Franck–Condon amplitudes: from the Doktorov operator to the loop hafnian

PREMISES AND CONVENTIONS

A molecule passes from an initial electronic state to a final one. The eight problems on this page rest on four premises.

(P1) Each molecular state is the product of an electronic and a vibrational wavefunction (Born–Oppenheimer approximation), and overall rotation is left out.

(P2) Both potential surfaces are harmonic in N modes with positive frequencies. The initial state has mass-weighted normal coordinates Q and angular frequencies ωᵢ, collected in the diagonal matrix Ω. The final state has Q′, ω′ᵢ and Ω′.

(P3) The coordinates are related by the Duschinsky map Q′ = JQ + K, with a real orthogonal matrix J. The vector K is the position of the initial minimum in the final coordinates. Reversing one normal coordinate reverses the sign of det J, so we choose det J = +1.

(P4) The electronic transition moment is independent of the nuclear coordinates (Condon approximation) and is the same for all lines of the band.

The strength of a line, meaning its squared transition moment, is then proportional to the square of a vibrational overlap. This overlap is the Franck–Condon amplitude, and its square is the Franck–Condon factor.

A vibrational level is a list v of quantum numbers vᵢ. We write n = Σᵢ vᵢ, v! = Πᵢ vᵢ! and z^v = Πᵢ zᵢ^vᵢ. The unit matrix is I, and ᵀ marks a transpose. The ket |v⟩ stands for the oscillator function of N dimensionless variables,

φᵥ(x) = Πᵢ (2^vᵢ vᵢ! √π)^(−1/2) H(vᵢ, xᵢ) exp(−xᵢ²/2),

where the Hermite polynomials are defined by Σₖ H(k, x) wᵏ/k! = exp(2xw − w²). With ∂ᵢ = ∂/∂xᵢ, the ladder operators are aᵢ = (xᵢ + ∂ᵢ)/√2 and aᵢ† = (xᵢ − ∂ᵢ)/√2.

PROBLEM 1. The overlap as a matrix element

Show that the amplitude from initial level u to final level v is ⟨v|U|u⟩, with one unitary operator U for all u and v.

Solution. In the dimensionless coordinates x = (Ω/ħ)^(1/2) Q and x′ = (Ω′/ħ)^(1/2) Q′, the two levels are φᵤ(x) and φᵥ(x′). The Duschinsky map becomes

x′ = Mx + δ,   M = Ω′^(1/2) J Ω^(−1/2),   δ = (Ω′/ħ)^(1/2) K.   (1)

The volume elements differ by the factor det M = Πᵢ (ω′ᵢ/ωᵢ)^(1/2), which is positive. Normalised as a function of x′, the initial level is therefore (det M)^(−1/2) φᵤ(M⁻¹(x′ − δ)).

For a vector δ and a real matrix L of positive determinant, define

[T(δ)f](x) = f(x − δ),   [G(L)f](x) = (det L)^(−1/2) f(L⁻¹x).

Both operators are invertible, and a change of variables shows that they preserve the norm, so they are unitary. The initial level is T(δ)G(M)φᵤ evaluated at x′. Its overlap with φᵥ is

⟨v|U|u⟩,   with U = T(δ) G(M).   (2)

From here on the integration variable x′ is written x.

PROBLEM 2. The Doktorov factorisation

Split U into a translation, two squeezes and a rotation, and express each factor through ladder operators.

Solution. Applying G(L₂) and then G(L₁) to f gives (det L₁ det L₂)^(−1/2) f(L₂⁻¹L₁⁻¹x). Hence

G(L₁) G(L₂) = G(L₁L₂),   (3)

and a factorisation of M is a factorisation of G(M) in the same order.

By (3), the operators G(exp(tΓ)) with a fixed real matrix Γ form a one-parameter group in t. Differentiating at t = 0, with det exp(tΓ) = exp(t tr Γ), gives its generator, so that

G(exp Γ) = exp(−Σᵢⱼ Γᵢⱼ xⱼ∂ᵢ − ½ tr Γ).

First take Γ = diag(r). Since aᵢ†² − aᵢ² = −(2xᵢ∂ᵢ + 1), the operator is a product of single-mode squeezes,

S(r) = exp[½ Σᵢ rᵢ (aᵢ†² − aᵢ²)].

In this sign convention S(r) stretches a function along axis i by the factor exp(rᵢ).

Next take a real antisymmetric matrix Λ with J = exp Λ, which exists because J is orthogonal with determinant +1. Its trace vanishes. In Σᵢⱼ Λᵢⱼ aᵢ†aⱼ the parts symmetric in i and j cancel and leave −Σᵢⱼ Λᵢⱼ xⱼ∂ᵢ. The operator G(J) is thus the rotation

R(J) = exp(Σᵢⱼ Λᵢⱼ aᵢ†aⱼ).

Each term of the exponent removes one quantum and adds one, so R conserves n.

The translation is T(δ) = exp(−Σᵢ δᵢ∂ᵢ), and ∂ᵢ = (aᵢ − aᵢ†)/√2 turns it into

T(δ) = exp[Σᵢ δᵢ (aᵢ† − aᵢ)/√2].

Finally, measure all frequencies in a common unit, which cancels from M. Applying (3) to the three factors of M in (1) gives the Doktorov factorisation

U = T(δ) S(½ ln ω′) R(J) S(−½ ln ω),   (4)

with the logarithms taken mode by mode. Read from the right, it removes the initial length scales, rotates the axes, imposes the final length scales and shifts the origin.

PROBLEM 3. One layer of squeezes

Reduce (4) to a form with a single squeeze between two rotations, and find the wavefunction of U|0⟩.

Solution. The singular value decomposition of M is M = O′ diag(s) Oᵀ, with orthogonal matrices O′ and O and positive singular values sᵢ. Because det M is positive, O′ and O have the same determinant. If it is −1, reversing the first column of each makes it +1 and leaves M unchanged. Equations (2) and (3) then give

U = T(δ) R(O′) S(r) R(Oᵀ),   rᵢ = ln sᵢ.   (5)

The factors follow from the symmetric, positive definite matrix

B = MMᵀ = Ω′^(1/2) J Ω⁻¹ Jᵀ Ω′^(1/2) = O′ diag(s²) O′ᵀ.   (6)

Its eigenvalues are the sᵢ², its eigenvectors are the columns of O′, and O = MᵀO′ diag(1/s). For J = I the matrix B is diagonal and rᵢ = ½ ln(ω′ᵢ/ωᵢ).

The function φ₀ depends on x through x·x, which a rotation preserves. Hence R(Oᵀ)|0⟩ = |0⟩, and O drops out of every amplitude that starts from the ground level. Inserting φ₀ into (2) gives the wavefunction of U|0⟩,

ψ(x) = π^(−N/4) (det M)^(−1/2) exp[−½ (x − δ)ᵀB⁻¹(x − δ)].   (7)

PROBLEM 4. A generating function

Let Aᵥ = ⟨v|U|0⟩. Evaluate F(z) = Σᵥ Aᵥ z^v/√(v!) for a real vector z.

Solution. Setting w = zᵢ/√2 in the definition of the Hermite polynomials and multiplying over the modes gives

Σᵥ φᵥ(x) z^v/√(v!) = π^(−N/4) exp(−½ x·x + √2 z·x − ½ z·z).

This series converges in norm, because its squared coefficients sum to exp(z·z). We may therefore multiply by ψ and integrate term by term, which produces F(z) on the left. On the right stands a Gaussian integral. For a symmetric, positive definite matrix W,

∫ exp(−½ xᵀWx + b·x) dx = (2π)^(N/2) (det W)^(−1/2) exp(½ bᵀW⁻¹b).

Here W = I + B⁻¹ and b = √2 z + B⁻¹δ, so

F(z) = 2^(N/2) (det M det W)^(−1/2) exp(½ bᵀW⁻¹b − ½ z·z − ½ δᵀB⁻¹δ).

Use W⁻¹ = B(I + B)⁻¹ and sort the exponent by powers of z:

second order:  zᵀ[B(I + B)⁻¹ − ½ I]z = ½ zᵀ(B − I)(B + I)⁻¹z,
first order:  √2 zᵀ(I + B)⁻¹δ,
zeroth order:  ½ δᵀ[B⁻¹(I + B)⁻¹ − B⁻¹]δ = −½ δᵀ(I + B)⁻¹δ.

In the prefactor, det M det W = Πᵢ (sᵢ + 1/sᵢ) = Πᵢ (2 cosh rᵢ). Collecting the pieces gives

F(z) = A₀ exp(½ zᵀCz + d·z),   (8)

C = (B − I)(B + I)⁻¹ = O′ diag(tanh r) O′ᵀ,   (9)

d = √2 (I + B)⁻¹δ,   (10)

A₀ = Πᵢ (cosh rᵢ)^(−1/2) exp[−½ δᵀ(I + B)⁻¹δ].   (11)

The second form of C follows from (6) and (s² − 1)/(s² + 1) = tanh(ln s). The matrix C is symmetric and independent of the displacement, while d is linear in it. The number A₀ = ⟨0|U|0⟩ is the overlap of the two vibrational ground levels.

PROBLEM 5. The loop hafnian

For a level v, make a list of n positions in which mode i appears vᵢ times. Let Cᵥ be the n × n matrix obtained by repeating row i and column i of C vᵢ times, and let dᵥ be the vector obtained by repeating dᵢ likewise. A matching with loops is a division of the n positions into pairs and singles; the singles are called loops. Define

lhaf(Cᵥ, dᵥ) = Σ over matchings with loops of [Π over pairs (p, m) of (Cᵥ)ₚₘ] × [Π over loops p of (dᵥ)ₚ],

with the value 1 for n = 0. Two copies of mode i that are paired contribute Cᵢᵢ, and a copy left single contributes dᵢ.

(a) Express Aᵥ through this loop hafnian. (b) Count its terms. (c) Write out the lowest cases.

Solution. (a) By the definition of F, the product √(v!) Aᵥ is the derivative of F at z = 0, taken vᵢ times with respect to each zᵢ. Put f = ½ zᵀCz + d·z and gᵢ = ∂f/∂zᵢ = dᵢ + Σⱼ Cᵢⱼzⱼ, so that ∂gᵢ/∂zⱼ = Cᵢⱼ.

We show by induction that the derivative of exp f over a list of positions is exp f times the loop hafnian with g in place of d. For the empty list this holds by definition. A further derivative, belonging to a new position, acts by the product rule. Acting on exp f, it supplies a factor g and makes the new position a loop. Acting on an existing loop factor, it turns that factor into an element of C and pairs the new position with that loop. The existing pair factors are constants.

In a matching of the longer list, the new position is either a loop or the partner of one earlier position. Each such matching therefore arises once, which completes the induction. At z = 0 we have g = d and exp f = 1, so

⟨v|U|0⟩ = ⟨0|U|0⟩ lhaf(Cᵥ, dᵥ)/√(Πᵢ vᵢ!).   (12)

Under (P1) to (P3) this is the overlap of the initial ground level with any final level. Under (P4) its square Pᵥ = Aᵥ² is the fraction of the band strength in line v, since unitarity and the completeness of the φᵥ give Σᵥ Pᵥ = 1.

(b) To form k pairs, order the n positions in one of n! ways, pair off the first 2k and leave the rest as loops. The order within each pair, the order of the pairs and the order of the loops do not change the matching. There are thus

n!/[2ᵏ k! (n − 2k)!]

terms with k pairs, and the loop hafnian contains these for every k from 0 up to n/2. For even n, the terms with k = n/2 are the perfect matchings, of which there are (n − 1)!! = 1·3·…·(n − 1). Their sum is the hafnian of Cᵥ. For n = 4 there are 10 terms, 3 of them perfect matchings; for n = 6 there are 76, with 15 perfect matchings.

If δ = 0, then d = 0 and every term with a loop vanishes. The loop hafnian then reduces to the hafnian for even n and to zero for odd n.

(c) For two different modes i and j, listing the matchings gives:

one quantum in i:  dᵢ
two in i:  dᵢ² + Cᵢᵢ
one in i, one in j:  dᵢdⱼ + Cᵢⱼ
three in i:  dᵢ³ + 3Cᵢᵢdᵢ
two in i, one in j:  dᵢ²dⱼ + Cᵢᵢdⱼ + 2Cᵢⱼdᵢ
two in i, two in j:  dᵢ²dⱼ² + Cᵢᵢdⱼ² + Cⱼⱼdᵢ² + 4Cᵢⱼdᵢdⱼ + CᵢᵢCⱼⱼ + 2Cᵢⱼ²

The coefficients in the last line add up to 10, and those of its last two terms to 3, as counted in (b).

PROBLEM 6. Two limits and a sum rule

Find Pᵥ (a) for a pure displacement, M = I, and (b) for one undisplaced mode whose frequency changes. (c) Find the mean number of quanta in each final mode for general M and δ.

Solution. (a) Here B = I, C = 0 and d = δ/√2. The matching made of n loops is the one term that survives, and it equals d^v. With the Huang–Rhys factors σᵢ = δᵢ²/2, equations (11) and (12) give a product of Poisson distributions,

Pᵥ = Πᵢ exp(−σᵢ) σᵢ^vᵢ/vᵢ!.

(b) Here d = 0 and C = tanh r = (ω′ − ω)/(ω′ + ω). Odd levels have zero amplitude. For v = 2k, each of the (2k − 1)!! perfect matchings contributes Cᵏ, so with (−1)!! = 1,

P₂ₖ = [(2k − 1)!!]² C²ᵏ/[(2k)! cosh r].

The binomial series gives Σₖ [(2k − 1)!!]² C²ᵏ/(2k)! = (1 − C²)^(−1/2) = cosh r, so these factors sum to 1.

(c) By (7), ψ² is a Gaussian distribution with mean δ and covariance matrix B/2. Hence ⟨xᵢ²⟩ = δᵢ² + Bᵢᵢ/2. The gradient of ψ is −B⁻¹(x − δ)ψ, which gives ⟨−∂ᵢ²⟩ = ∫ (∂ᵢψ)² dx = (B⁻¹)ᵢᵢ/2. Since aᵢ†aᵢ = ½ (xᵢ² − ∂ᵢ² − 1),

⟨vᵢ⟩ = Σᵥ vᵢPᵥ = δᵢ²/2 + [Bᵢᵢ + (B⁻¹)ᵢᵢ − 2]/4.   (13)

On the scale of the energy taken up by the molecule (final minus initial energy), line v lies Σᵢ ħω′ᵢvᵢ above the line between the two ground levels, called the origin. On this scale the centroid of the band therefore lies Σᵢ ħω′ᵢ⟨vᵢ⟩ above the origin.

PROBLEM 7. Ionisation of a process-gas molecule: the operator

A model process-gas molecule XY₂, bent and symmetric in both charge states, is photoionised from its vibrational ground level. All its parameters are assumed, and the results belong to the model. Premise (P4) here includes that the transition moment is independent of the kinetic energy of the ejected electron.

In both charge states, modes 1 and 2 are even and mode 3 is odd under the reflection that exchanges the Y atoms. The assumed wavenumbers ν = ω/(2πc), with c the speed of light, are:

neutral molecule:  ν₁ = 1200, ν₂ = 650, ν₃ = 1100 cm⁻¹
cation:  ν′₁ = 1400, ν′₂ = 600, ν′₃ = 1500 cm⁻¹

The even modes mix through an assumed angle θ = 20°, with J₁₁ = J₂₂ = cos θ and J₂₁ = −J₁₂ = sin θ. The assumed displacements are K₁ = 0.2 and K₂ = 0.3 in units of amu^(1/2) Å. Find the factors of (5), and then C, d and A₀².

Solution. The Duschinsky map must keep its form when Q₃ and Q′₃ change sign together. Hence K₃ = 0 and J does not connect mode 3 with the others; det J = +1 then gives J₃₃ = 1. Equation (1) yields δ₁ = 1.29, δ₂ = 1.27 and δ₃ = 0. The nonzero elements of B in (6) are

B₁₁ = ω′₁ (cos²θ/ω₁ + sin²θ/ω₂) = 1.282,
B₂₂ = ω′₂ (sin²θ/ω₁ + cos²θ/ω₂) = 0.8736,
B₁₂ = B₂₁ = (ω′₁ω′₂)^(1/2) sin θ cos θ (1/ω₁ − 1/ω₂) = −0.2077,
B₃₃ = ω′₃/ω₃ = 1.364.

The square roots of the eigenvalues are s₁ = 1.170 and s₂ = 0.8869 in the even block, and s₃ = 1.168. The squeeze parameters are r₁ = 0.157, r₂ = −0.120 and r₃ = 0.155.

The matrices O′ and O have the same form as J, with angles χ′ and χ in place of θ. Diagonalising the even block requires tan 2χ′ = 2B₁₂/(B₁₁ − B₂₂), and χ′ = -22.7° puts the eigenvector of s₁² in the first column. The relation O = MᵀO′ diag(1/s) then gives χ = -43.9°.

Equations (9) to (11) give

C₁₁ = 0.1147,  C₂₂ = -0.0784,  C₁₂ = -0.0981,  C₃₃ = 0.1538,
d₁ = 0.8946,  d₂ = 1.0544,  A₀² = 0.1669,

with C₁₃ = C₂₃ = 0 and d₃ = 0.

PROBLEM 8. Ionisation of a process-gas molecule: the spectrum

For the model of Problem 7, (a) find the selection rule for mode 3, (b) find the strongest line, with the mixing and with θ = 0 at the same K, (c) locate the centroid, and (d) construct a ratio of line strengths that equals 1 when the modes do not mix.

Solution. (a) A copy of mode 3 contributes zero as a loop and zero when paired with a copy of mode 1 or 2. In a nonzero term of (12), the copies of mode 3 are therefore paired among themselves. Lines with odd v₃ have zero strength.

(b) Insert C and d into the expressions of Problem 5(c) and use Pᵥ = A₀² lhaf²/v!. The offset Σᵢ ν′ᵢvᵢ is the excess of the electron binding energy over that of the origin, expressed as a wavenumber. The last column repeats (9) to (12) with θ = 0.

v₁v₂v₃ ; offset in cm⁻¹ ; lhaf ; Pᵥ ; Pᵥ for θ = 0
000 ; 0 ; 1 ; 0.1669 ; 0.1989
010 ; 600 ; 1.054 ; 0.1856 ; 0.1722
020 ; 1200 ; 1.033 ; 0.0891 ; 0.0679
100 ; 1400 ; 0.895 ; 0.1336 ; 0.1407
030 ; 1800 ; 0.925 ; 0.0238 ; 0.0160
110 ; 2000 ; 0.845 ; 0.1192 ; 0.1219
120 ; 2600 ; 0.718 ; 0.0430 ; 0.0480
200 ; 2800 ; 0.915 ; 0.0699 ; 0.0612
002 ; 3000 ; 0.154 ; 0.0020 ; 0.0024
210 ; 3400 ; 0.789 ; 0.0520 ; 0.0530
220 ; 4000 ; 0.595 ; 0.0148 ; 0.0209

Because Σᵥ Pᵥ = 1, the unlisted lines together carry 0.100 of the band with mixing and 0.097 without. In each case this remainder is smaller than the largest entry of the column. The strongest line is therefore 010 with mixing and the origin without it.

(c) Equation (13) gives ⟨v₁⟩ = 0.854, ⟨v₂⟩ = 0.817 and ⟨v₃⟩ = 0.0242. The centroid lies 1722 cm⁻¹, or 213 meV, above the origin.

(d) The factor A₀² cancels in

ρ = P₁₁₀P₀₀₀/(P₁₀₀P₀₁₀) = [1 + C₁₂/(d₁d₂)]².

For θ = 0 the matrices B and C are diagonal, so ρ = 1 for any frequencies and any nonzero K₁ and K₂. With the assumed mixing, C₁₂ is negative and d₁d₂ is positive. The pair term and the two-loop term of line 110 then interfere destructively, and the model gives ρ = 0.803.

The ratio ρ falls through 1 as the mixing angle θ passes through zero, where the interference turns from constructive to destructive. The two curves hold the wavenumbers of Problem 7 fixed, one with K₁ = 0.2 and K₂ = 0.3 in units of amu^(1/2) Å and the other with both displacements halved. Halving them leaves C₁₂ unchanged and divides d₁d₂ by 4, so the same mixing moves ρ further from 1.

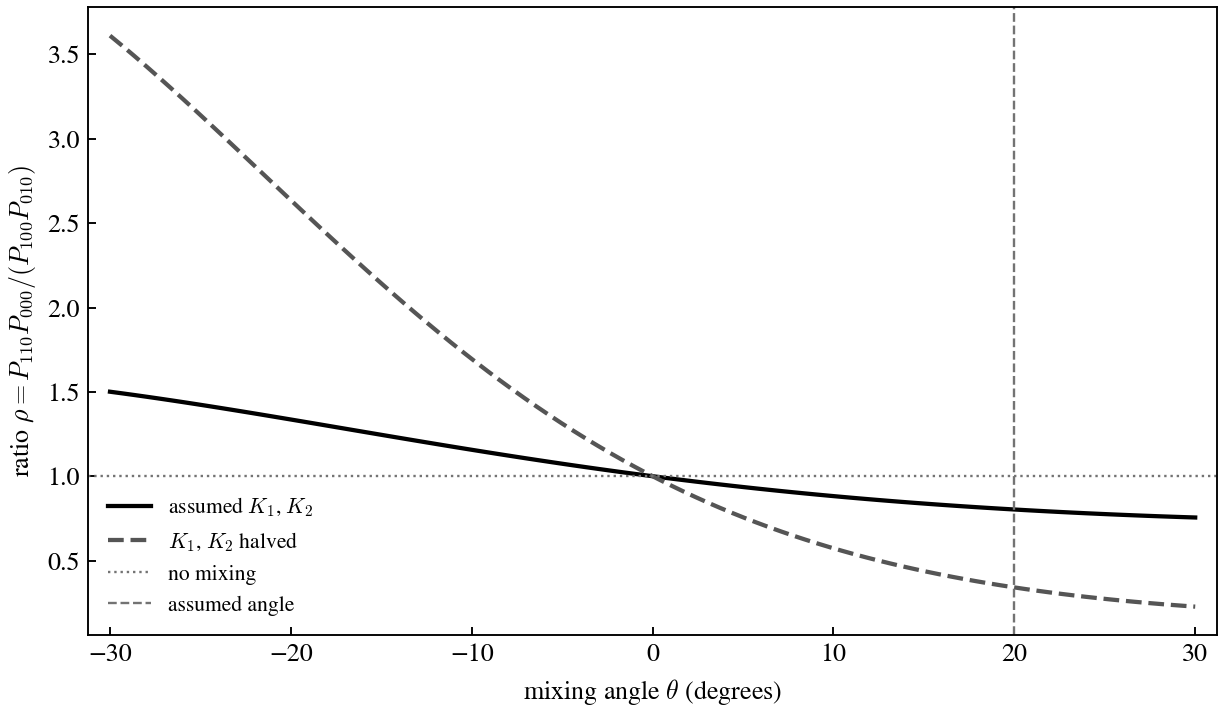

